## Steady current and occupancy of a single oxide trap

A trap in a gate or tunnel oxide can pass electrons from cathode to anode one after another. Two mean waiting times fix both its steady current and the fraction of time it is filled. The derivation below counts complete cycles of filling and emptying, relates the count to the current in the external circuit, and recovers the result from a rate equation.

### Premises and conventions

The oxide has thickness $d$ and fills the space between two wide, plane, parallel electrodes held at a constant potential difference. Its permittivity is uniform. The coordinate $x$ runs from the cathode at $x=0$ to the anode at $x=d$, and the trap sits at $x=x_t$, far from the lateral edges. The elementary charge is $q>0$, so that an electron carries $-q$. Current is counted as positive when conventional current flows through the oxide from anode to cathode, which is the direction that belongs to electrons moving from cathode to anode.

The premises about the trap are these.

1. **One electron at a time.** The trap is either empty, $n=0$, or filled with one electron, $n=1$.
2. **No back-flow.** An empty trap is filled from the cathode alone, and a filled trap is emptied to the anode alone.
3. **Instantaneous transfer.** The time an electron spends in motion is set to zero. All time is waiting time.
4. **Renewal.** In cycle $k$ the trap is first empty for a time $A_k\ge 0$ and then filled for a time $B_k\ge 0$. The pairs $(A_k,B_k)$ of different cycles are independent and share one joint distribution, with finite means
$$\langle A_k\rangle=t_c,\qquad \langle B_k\rangle=t_e,\qquad t_c>0,\quad t_e>0 .$$

Here $t_c$ is the mean capture time, counted from the moment the trap becomes empty, and $t_e$ is the mean emission time, counted from the moment it becomes filled. Premise 4 prescribes no shape for the distributions, and it allows $A_k$ and $B_k$ within one cycle to depend on each other.

### Counting the cycles

Let the clock start just after an emission, with the trap empty. The end of cycle $n$ is at
$$S_n=\sum_{k=1}^{n}(A_k+B_k).$$
Let $N(t)$ be the number of cycles completed by time $t$, which equals the number of electrons emitted to the anode by then.

The durations $A_k+B_k$ are independent and identically distributed with finite mean $t_c+t_e$. The strong law of large numbers therefore gives, with probability one,
$$\frac{S_n}{n}\;\longrightarrow\; t_c+t_e\qquad (n\to\infty). \tag{1}$$
Since this limit is positive, $S_n$ grows without bound, and $N(t)$ is finite at every finite $t$. Since each $S_n$ is finite, $N(t)$ grows without bound as $t\to\infty$.

By the definition of $N(t)$, the time $t$ lies between the end of the last completed cycle and the end of the next one:
$$S_{N}\le t<S_{N+1}.$$
Once $N\ge 1$, division by $N$ gives
$$\frac{S_N}{N}\le\frac{t}{N}<\frac{S_{N+1}}{N+1}\,\frac{N+1}{N}. \tag{2}$$
As $t\to\infty$, both outer members tend to $t_c+t_e$ by (1). The middle member is squeezed to the same limit, so
$$\frac{N(t)}{t}\;\longrightarrow\;\frac{1}{t_c+t_e}. \tag{3}$$

The waiting times add because capture and emission occur in series: the second wait begins when the first has ended.

### Occupancy

The time spent in the filled state up to $t$ is
$$T_f(t)=\int_0^t n(t')\,dt'.$$
It contains the filled intervals of all completed cycles and at most the whole filled interval of the current cycle:
$$\sum_{k=1}^{N}B_k\le T_f(t)\le\sum_{k=1}^{N+1}B_k .$$
Divide by $t$ and write the lower bound as
$$\frac1t\sum_{k=1}^{N}B_k=\left(\frac1N\sum_{k=1}^{N}B_k\right)\frac{N}{t}.$$
The first factor tends to $t_e$ by the strong law, and the second tends to $1/(t_c+t_e)$ by (3). The upper bound has the same limit, because $(N+1)/N\to1$. The occupied fraction of the time is therefore
$$p=\lim_{t\to\infty}\frac{T_f(t)}{t}=\frac{t_e}{t_c+t_e}. \tag{4}$$
The mean **emission** time stands in the numerator because it is the time for which the trap holds its electron.

### Current in the external circuit

Each electron makes its journey in two hops, and both hops drive charge through the external circuit. Under the stated conditions (plane electrodes at fixed potentials and a uniform linear dielectric), the Shockley–Ramo theorem assigns to an electron displacement $\Delta x$ towards the anode the circuit charge $q\,\Delta x/d$. Hence
$$q_{\text{capture}}=q\,\frac{x_t}{d},\qquad q_{\text{emission}}=q\left(1-\frac{x_t}{d}\right). \tag{5}$$

By time $t$ there have been $N(t)$ emissions. The number of captures is $N(t)+n(t)$, since a trap that is filled at time $t$ has made one capture whose emission is still to come. The total circuit charge is
$$Q(t)=q\frac{x_t}{d}\,[N(t)+n(t)]+q\left(1-\frac{x_t}{d}\right)N(t)
=qN(t)+q\frac{x_t}{d}\,n(t). \tag{6}$$
The last term never exceeds $q$, so it vanishes on division by $t$ in the long-time limit. With (3), the steady current is
$$I=\lim_{t\to\infty}\frac{Q(t)}{t}=\frac{q}{t_c+t_e}. \tag{7}$$
The trap position divides the charge of one cycle between the two hops but cancels from their sum. It affects the steady current through $t_c$ and $t_e$.

Equations (4) and (7) can be inverted. Multiplying the current by each waiting time gives
$$t_e=\frac{q\,p}{I},\qquad t_c=\frac{q\,(1-p)}{I}, \tag{8}$$
so that the current and the occupancy together determine both times.

### The same result from a rate equation

Now let the waiting times be exponentially distributed and independent. An empty trap then captures with the constant probability $1/t_c$ per unit time, and a filled trap emits with the constant probability $1/t_e$ per unit time. The probability $P(t)$ that the trap is filled changes by gain and loss:
$$\frac{dP}{dt}=\frac{1-P}{t_c}-\frac{P}{t_e}. \tag{9}$$
Collecting the terms in $P$ gives
$$\frac{dP}{dt}=\frac1{t_c}-\frac{P}{\tau},\qquad \frac1\tau=\frac1{t_c}+\frac1{t_e}.$$
The stationary value is $\tau/t_c=t_e/(t_c+t_e)=p$, and the deviation from it obeys $d(P-p)/dt=-(P-p)/\tau$. Therefore
$$P(t)=p+[P(0)-p]\,e^{-t/\tau}. \tag{10}$$
Every initial occupancy relaxes to (4).

The mean circuit current weights the two hop rates with the charges in (5):
$$\langle I(t)\rangle=q\left[\frac{x_t}{d}\,\frac{1-P}{t_c}+\left(1-\frac{x_t}{d}\right)\frac{P}{t_e}\right].$$
For a trap that is empty at $t=0$, inserting (10) with $P(0)=0$ gives
$$\langle I(t)\rangle=\frac{q}{t_c+t_e}\left\{1+\left[\frac{x_t}{d}\,\frac{t_e}{t_c}-\left(1-\frac{x_t}{d}\right)\right]e^{-t/\tau}\right\}. \tag{11}$$
The initial value is $q x_t/(d\,t_c)$, which comes from capture alone, as it must for an empty trap. The position-dependent term decays with the time constant $\tau$ and leaves (7).

In the steady state the capture and emission rates are equal:
$$\frac{1-p}{t_c}=\frac{p}{t_e}=\frac1{t_c+t_e}.$$
Each rate contains the probability that the trap is ready for the step. Leaving out this probability would give $q/t_c$ or $q/t_e$, and both exceed the current in (7).

### A case with non-exponential waiting times

A short example shows that the means suffice. Let capture require two successive internal steps and emission three, each step having an independent exponential waiting time of mean $t_0$. Then $t_c=2t_0$ and $t_e=3t_0$. Label the stages of the cycle $j=0,\dots,4$, with the trap empty in stages 0 and 1 and filled in stages 2, 3 and 4. Their probabilities obey
$$t_0\frac{dP_j}{dt}=P_{j-1}-P_j,$$
where the index is taken modulo 5.

The modes $P_j\propto e^{2\pi i jk/5}$, with $k=0,\dots,4$, evolve with the rates $(e^{-2\pi i k/5}-1)/t_0$. The real part, $[\cos(2\pi k/5)-1]/t_0$, is negative for every $k\ne0$, so the uniform mode $k=0$ alone survives. Normalisation makes $P_j=1/5$. The trap is filled with probability $3/5$, and electrons leave stage 4 at the rate $1/(5t_0)$. These are the values of $t_e/(t_c+t_e)$ and $1/(t_c+t_e)$.

### Numerical illustration: a trap near the cathode of a tunnel oxide

Consider a model flash tunnel oxide with $d=$ 7 nm and a trap at $x_t=$ 1 nm. The field magnitude is $\mathcal E=$ 0.6 V/nm. The two mean times follow from a simple tunnelling model with these premises:

- The electron keeps its energy throughout. At the cathode the oxide barrier stands above this energy by an assumed height $\phi=$ 3 eV.
- The barrier falls linearly as $\phi-q\mathcal E x$ and is unaffected by the charge in the trap. The tunnelling mass is assumed to be $m^*=$ 0.5 $m_e$, with $m_e$ the free-electron mass.
- Attempts at either hop follow one another at an assumed interval $\tau_0=$ 10⁻¹³ s. Each succeeds independently with the probability $e^{-\theta}$ given by the Wentzel–Kramers–Brillouin (WKB) exponent $\theta$ of that hop.
- Cathode states at the electron's energy are kept filled, which blocks return by the exclusion principle. An electron that leaves the barrier on the far side is collected by the anode.

With success probability $e^{-\theta}$, the mean number of attempts is $e^{\theta}$. Hence $t_c=\tau_0e^{\theta_c}$ and $t_e=\tau_0e^{\theta_e}$. The waits are independent from cycle to cycle, so (4) and (7) apply.

The barrier ends where $\phi-q\mathcal E x=0$, at
$$x_e=\frac{\phi}{q\mathcal E}.$$
This is 5 nm, which lies between the trap and the anode. With $\kappa_0=\sqrt{2m^*\phi}/\hbar$ and $s=x/x_e$, the decay constant of the wave function is $\kappa_0\sqrt{1-s}$. The exponent for emission is
$$\theta_e=2\kappa_0x_e\int_{x_t/x_e}^{1}\sqrt{1-s}\,ds
=\frac43\kappa_0x_e\left(1-\frac{x_t}{x_e}\right)^{3/2},$$
and the exponent for capture is
$$\theta_c=2\kappa_0x_e\int_0^{x_t/x_e}\sqrt{1-s}\,ds
=\frac43\kappa_0x_e-\theta_e .$$

The model gives the following values.

| Quantity | Value |
|---|---|
| $\theta_c$ | 11.9 |
| $\theta_e$ | 29.9 |
| $t_c$ | 1.47 × 10⁻⁸ s |
| $t_e$ | 0.998 s |
| Steady current $I=q/(t_c+t_e)$ | 1.61 × 10⁻¹⁹ A |
| Occupied fraction $p=t_e/(t_c+t_e)$ | 0.9999999853 |
| Empty fraction $1-p=t_c/(t_c+t_e)$ | 1.47 × 10⁻⁸ |

The trap refills quickly across the short distance to the cathode and then waits for the long hop to the anode. Emission therefore controls the current: replacing $I$ by $q/t_e$ would overstate it by the fraction $t_c/t_e=$ 1.47 × 10⁻⁸. By (5), each capture contributes 0.143 $q$ to the circuit charge and each emission 0.857 $q$. Together they make one elementary charge per cycle, and the model trap passes on average 1.00 electrons per second.

Replacing $I$ by $q/t_e$ is justified only while emission is the slower step, as the plot of $I$, $q/t_c$ and $q/t_e$ against the trap position shows, with $\mathcal E=$ 0.6 V/nm, $\phi=$ 3 eV, $m^*=$ 0.5 $m_e$ and $\tau_0=$ 10⁻¹³ s held fixed. The steady current follows $q/t_e$ for traps near the cathode and $q/t_c$ for traps farther into the oxide. It peaks where the two times are equal, at $x_t=$ 1.85 nm, and there it is half of either single-step value.

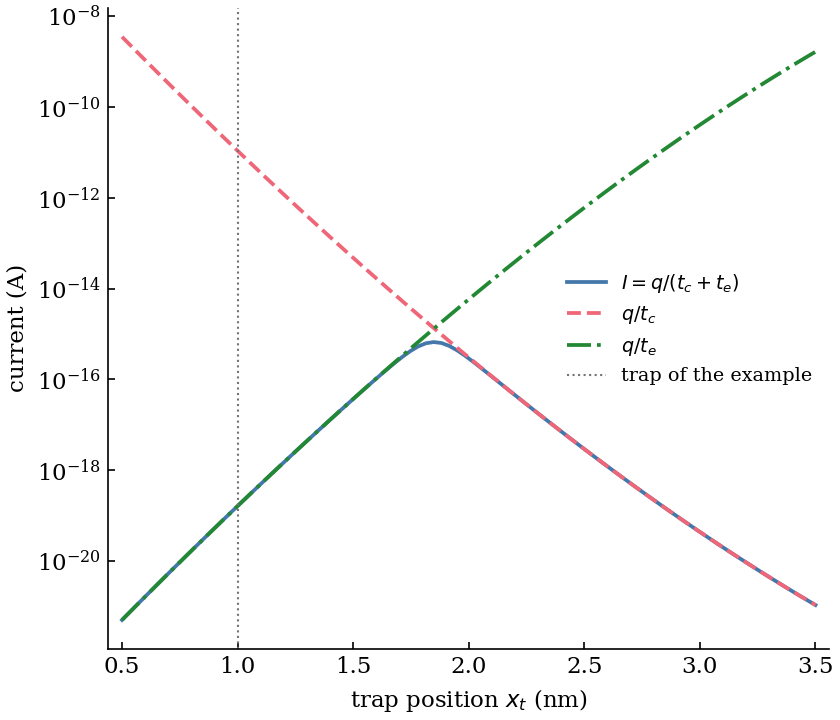

